TAYLOR-ARIS SMEARING OF A LEAK FRONT IN A SAMPLING TUBE

RESULT TO BE DERIVED

A sharp front enters a long tube with laminar flow. To leading order for large L its arrival at distance L is smeared with time variance

σ² = 2KL/u³, K = D[1 + (ua/D)²/48],

and the cross-sectional mean rises from 10 to 90 percent of its final value in

t_r = 2.563 σ.

Symbols:
L distance from the initial front to the detector
a inner radius of the tube
u mean gas velocity
D diffusivity of the trace gas in the carrier
K effective axial dispersion coefficient
r distance from the axis; ρ = r/a
x axial coordinate; t time

Two conditions enter: L/u ≫ a²/D and uL/K ≫ 1. Steps 5 and 8 derive their form.

PREMISES

P1. The tube is straight and circular. The flow is steady, laminar and fully developed, with no slip at the wall.
P2. Temperature, density, viscosity η and D are uniform. The trace gas is so dilute that it changes none of them.
P3. The trace gas neither reacts nor sticks to the wall. Its molecules move independently of each other.
P4. At t = 0 the concentration is C₀ for x < 0 and zero for x > 0, at every r.
P5. The detector reads the mean concentration over the cross-section at x = L and does not disturb the flow. The tube is treated as infinite in both directions.

Convention: ⟨f⟩ is the mean over the cross-section,
⟨f⟩ = (2/a²) ∫₀ᵃ f r dr = 2 ∫₀¹ f ρ dρ.

STEP 1. VELOCITY PROFILE

Let P be the pressure drop over L. The axial force balance is

(η/r) d/dr(r dv/dr) = −P/L.

Integrate twice. Finite v on the axis removes the logarithm, and v(a) = 0 fixes the constant:

v = P(a² − r²)/(4ηL).

Since ⟨1 − ρ²⟩ = 1/2, the mean is u = Pa²/(8ηL). Hence

v = 2u(1 − ρ²), P = 8ηLu/a².

The velocity relative to the mean is

w = v − u = u(1 − 2ρ²), with ⟨w⟩ = 0 and |w| ≤ u.

STEP 2. FROM FRONT TO PULSE

Write Δ = (1/r) ∂/∂r(r ∂/∂r) for the radial Laplacian. Conservation of the trace gas gives

∂C/∂t + v ∂C/∂x = DΔC + D ∂²C/∂x², with ∂C/∂r = 0 at r = a.

The equation is linear and unchanged by a shift in x. So let p(x,r,t) be its solution for a unit pulse, p(x,r,0) = δ(x) at every r. The initial front is a sum of such pulses released at all x₀ < 0:

C(x,r,t) = C₀ ∫ p(x − x₀,r,t) dx₀, x₀ from −∞ to 0
= C₀ ∫ p(x′,r,t) dx′, x′ from x to ∞.

Average over the cross-section and set x = L. The normalised detector signal is

F(t) = ⟨C⟩/C₀ = ∫ ⟨p⟩ dx′, x′ from L to ∞.

⟨p⟩ is the probability density of the axial displacement X(t) of a molecule that starts at a random point of the cross-section. Therefore

F(t) = Prob[X(t) > L].

The task is now to find the distribution of X(t).

STEP 3. MOMENT EQUATIONS

Move with the mean flow: ξ = x − ut. Then

∂p/∂t + w ∂p/∂ξ = DΔp + D ∂²p/∂ξ².

Define the moments at fixed r,

Mₙ(r,t) = ∫ ξⁿ p dξ, ξ from −∞ to ∞.

Multiply the equation by ξⁿ and integrate by parts. The boundary terms vanish because p falls faster than any power of |ξ|:

∂Mₙ/∂t = DΔMₙ + n w Mₙ₋₁ + n(n−1) D Mₙ₋₂.

The wall condition is ∂Mₙ/∂r = 0 at r = a, so ⟨ΔMₙ⟩ = 0.

n = 0: M₀ = 1 at t = 0, and a uniform value stays uniform. So M₀ = 1 at all times.

n = 1: ∂M₁/∂t = DΔM₁ + w, with M₁ = 0 at t = 0. Averaging gives d⟨M₁⟩/dt = ⟨w⟩ = 0. So ⟨M₁⟩ = 0, and the mean displacement is ut.

n = 2: average over the cross-section. With V(t) = ⟨M₂⟩, the variance of X(t),

dV/dt = 2D + 2⟨wM₁⟩.

The first term is molecular diffusion along the tube. The second comes from the correlation between radial position and displacement.

STEP 4. STATIONARY PART OF M₁ AND THE COEFFICIENT K

Let g(r) solve

DΔg = −w, dg/dr = 0 at r = a, ⟨g⟩ = 0.

A solution exists because ⟨w⟩ = 0. In terms of ρ the equation reads

(1/ρ) d/dρ(ρ dg/dρ) = −(a²u/D)(1 − 2ρ²).

First integration, finite on the axis:

ρ dg/dρ = −(a²u/D)(ρ²/2 − ρ⁴/2)
dg/dρ = −(a²u/2D)(ρ − ρ³).

This vanishes at ρ = 1, as the wall requires.

Second integration:

g = (a²u/D)(G − ρ²/4 + ρ⁴/8).

With ⟨ρ²⟩ = 1/2 and ⟨ρ⁴⟩ = 1/3, the condition ⟨g⟩ = 0 gives G = 1/8 − 1/24 = 1/12. So

g = (a²u/24D)(2 − 6ρ² + 3ρ⁴).

Now form ⟨wg⟩. Insert w = −DΔg and integrate by parts; the wall term vanishes:

⟨wg⟩ = D⟨(dg/dr)²⟩
= (D/a²)(a²u/2D)² ⟨(ρ − ρ³)²⟩.

The last mean is

2 ∫₀¹ (ρ³ − 2ρ⁵ + ρ⁷) dρ = 2(1/4 − 1/3 + 1/8) = 1/12.

Hence

⟨wg⟩ = a²u²/(48D).

Define

K = D + ⟨wg⟩ = D[1 + (ua/D)²/48].

If M₁ has settled to g, then (1/2) dV/dt = K. Step 5 treats the approach to this state.

STEP 5. HOW FAST THE VARIANCE SETTLES

Put h = g − M₁. Subtracting the two equations gives

∂h/∂t = DΔh, h = g at t = 0, ∂h/∂r = 0 at r = a.

The variance equation becomes

(1/2) dV/dt = K − ⟨wh⟩.

Both g and h have zero slope at the wall, so Green's identity lets Δ change sides:

⟨wh⟩ = −D⟨hΔg⟩ = −D⟨gΔh⟩ = −d⟨gh⟩/dt.

Integrate from 0, where V = 0 and h = g:

V(t) = 2Kt − 2[⟨g²⟩ − ⟨gh⟩].

Expand g in the orthonormal eigenfunctions of −Δ with zero wall slope. Let gⱼ be the coefficients and λⱼ > 0 the eigenvalues; the constant eigenfunction is absent because ⟨g⟩ = 0. Then

⟨gh⟩ = Σ gⱼ² exp(−Dλⱼt),

which lies between 0 and ⟨g²⟩. Therefore

0 ≤ 2Kt − V(t) ≤ 2⟨g²⟩.

With y = ρ², which is uniformly distributed between 0 and 1,

⟨(2 − 6ρ² + 3ρ⁴)²⟩ = ∫₀¹ (2 − 6y + 3y²)² dy = 4/5,
⟨g²⟩ = (4/5)(a²u/24D)² = a⁴u²/(15·48·D²).

Since K ≥ a²u²/(48D), the relative deficit obeys

(2Kt − V)/(2Kt) ≤ ⟨g²⟩/(Kt) ≤ a²/(15Dt).

At the mean travel time t = L/u this bound is a²u/(15DL). It is small if L/u ≫ a²/D: molecules must have time to cross the tube by diffusion.

STEP 6. SHAPE OF THE DISTRIBUTION

By P3 a molecule performs a random walk. Let R(t) be its radial position and B(t) a standard Wiener process independent of R. Then

X(t) − ut = ∫₀ᵗ w(R(t′)) dt′ + √(2D) B(t).

The second term is Gaussian. Cut the first into blocks of duration a²/D. The block integrals

(i) form a stationary sequence, because a start uniform over the cross-section stays uniform;
(ii) are bounded, because |w| ≤ u;
(iii) lose their correlation exponentially, because the smallest λⱼ is positive and radial diffusion mixes the cross-section.

The central limit theorem for bounded, stationary, exponentially mixing sequences applies. With step 5 for the variance,

[X(t) − ut]/√(2Kt) → standard Gaussian as t → ∞.

Let Φ be the cumulative standard Gaussian, Φ(y) = [1 + erf(y/√2)]/2. The corresponding Gaussian front is

F_G(t) = Φ[(ut − L)/√(2Kt)].

STEP 7. FROM SPREAD IN SPACE TO SPREAD IN TIME

Set σ² = 2KL/u³ and look at the time t = L/u + yσ with y fixed. The argument of Φ is

(ut − L)/√(2Kt) = yuσ/√(2Kt) = y √(L/(ut)).

Here uσ = √(2KL/u) was used. As L → ∞ at fixed u, a and D,

σ/(L/u) = √(2·K/(uL)) → 0, so ut/L → 1,

and the argument tends to y. By step 6,

F(L/u + yσ) → Φ(y).

So in this limit the front is a Gaussian step in time, centred at L/u with standard deviation σ. The factor 1/u² between the spatial variance 2KL/u and σ² is the conversion of length into time.

STEP 8. RISE TIME AND VARIANCE OF THE GAUSSIAN FRONT AT FINITE L

The argument of Φ in F_G is (u√t − L/√t)/√(2·K), which increases with t. So each level Φ(y) is reached once. Its time follows from

ut − y√(2·K)√t − L = 0,

a quadratic in √t. The positive root is

√t = [y√(2·K) + √(2Ky² + 4uL)]/(2u).

Square it and abbreviate κ = K/(uL):

t(y) = (L/u)[1 + κy² + y√(2κ) √(1 + κy²/2)].

Rise time. Let z satisfy Φ(z) = 9/10, or erf(z/√2) = 4/5. The root is z = 1.282. By symmetry Φ(−z) = 1/10. Subtracting cancels the even terms:

t(z) − t(−z) = 2zσ √(1 + κz²/2),

because (L/u)√(2κ) = σ. For κ ≪ 1 this becomes

t_r = 2zσ = 2.563 σ.

Variance. F_G rises from 0 to 1, so it is the cumulative distribution of an arrival time t(Y) with Y standard Gaussian. Use ⟨Y²⟩ = 1 and ⟨Y⁴⟩ = 3, where the brackets now mean the average over Y.

Mean: the odd term averages to zero, so it is (L/u)(1 + κ).
Even term: the variance of κY² is κ²(3 − 1) = 2κ².
Odd term: the mean of 2κY²(1 + κY²/2) is 2κ + 3κ².
The covariance of an even and an odd term is zero.

The sum is 2κ + 5κ², so

Var = (L/u)²(2κ + 5κ²) = σ²(1 + 5κ/2).

The leading term is σ² = 2KL/u³, as stated.

The second condition is therefore κ = K/(uL) ≪ 1. Written out,

κ = D/(uL) + a²u/(48DL).

The condition L/u ≫ a²/D makes the second part small but does not bound the first. For ua/D of order one or larger, D/(uL) = (D/(ua))²·a²u/(DL) is small as well, and L/u ≫ a²/D then suffices.

NUMERICAL ILLUSTRATION: AMMONIA IN NITROGEN, HEATED LINE

Given conditions:
line length L = 10 m
inner radius a = 2 mm
mean velocity u = 1 m/s at line conditions
uniform line temperature 350 K
inlet pressure 100 kPa

Assumed model parameters at this temperature and pressure:
diffusivity of ammonia in nitrogen D = 0.3 cm²/s
viscosity of the gas η = 2.00 × 10⁻⁵ Pa s

The wall is taken as non-adsorbing, by P3. All results below are those of this model.

1. Dispersion coefficient.
ua/D = 66.7
K/D = 1 + (ua/D)²/48 = 93.6
K = 28.1 cm²/s

2. Conditions.
Travel time L/u = 10 s; radial diffusion time a²/D = 0.133 s.
Bound on the relative variance deficit at t = L/u: a²u/(15DL) = 8.9 × 10⁻⁴.
κ = K/(uL) = 2.8 × 10⁻⁴.
Both are far below one, so the leading-order formulas may be used.

3. Uniform velocity. The pressure drop from step 1 is P = 400 Pa. In steady isothermal flow of an ideal gas, pressure times velocity is constant along the tube. The velocity therefore rises by 0.40 percent from inlet to detector, which the model neglects.

4. Smearing.
σ = √(2KL/u³) = 0.237 s
t_r = 2zσ = 0.607 s

5. Arrival on the Gaussian front.
10 percent of C₀ at t = 9.701 s
90 percent of C₀ at t = 10.31 s

An ideal detector with its alarm level at 90 percent of C₀ thus trips 0.308 s later than it would for an unsmeared front. In this model the travel time L/u, not the smearing, makes up most of the delay between entry of the leak gas and the alarm.

The front rises more gradually the wider the tube. The curves show F_G(t) for inner radii of 1, 2 and 4 mm, with L = 10 m, u = 1 m/s and D = 0.3 cm²/s held fixed. All three cross half of the final value at the travel time L/u, while the interval between the marked 10 and 90 percent levels widens with a.

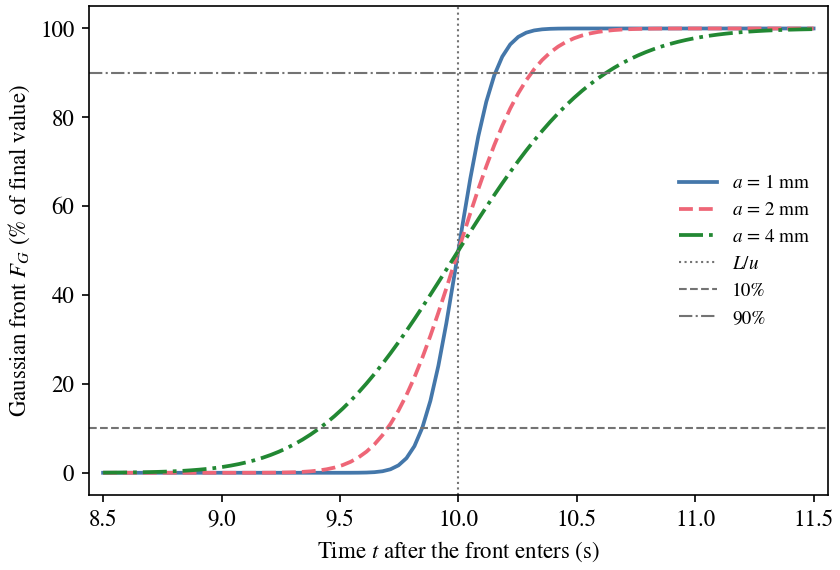

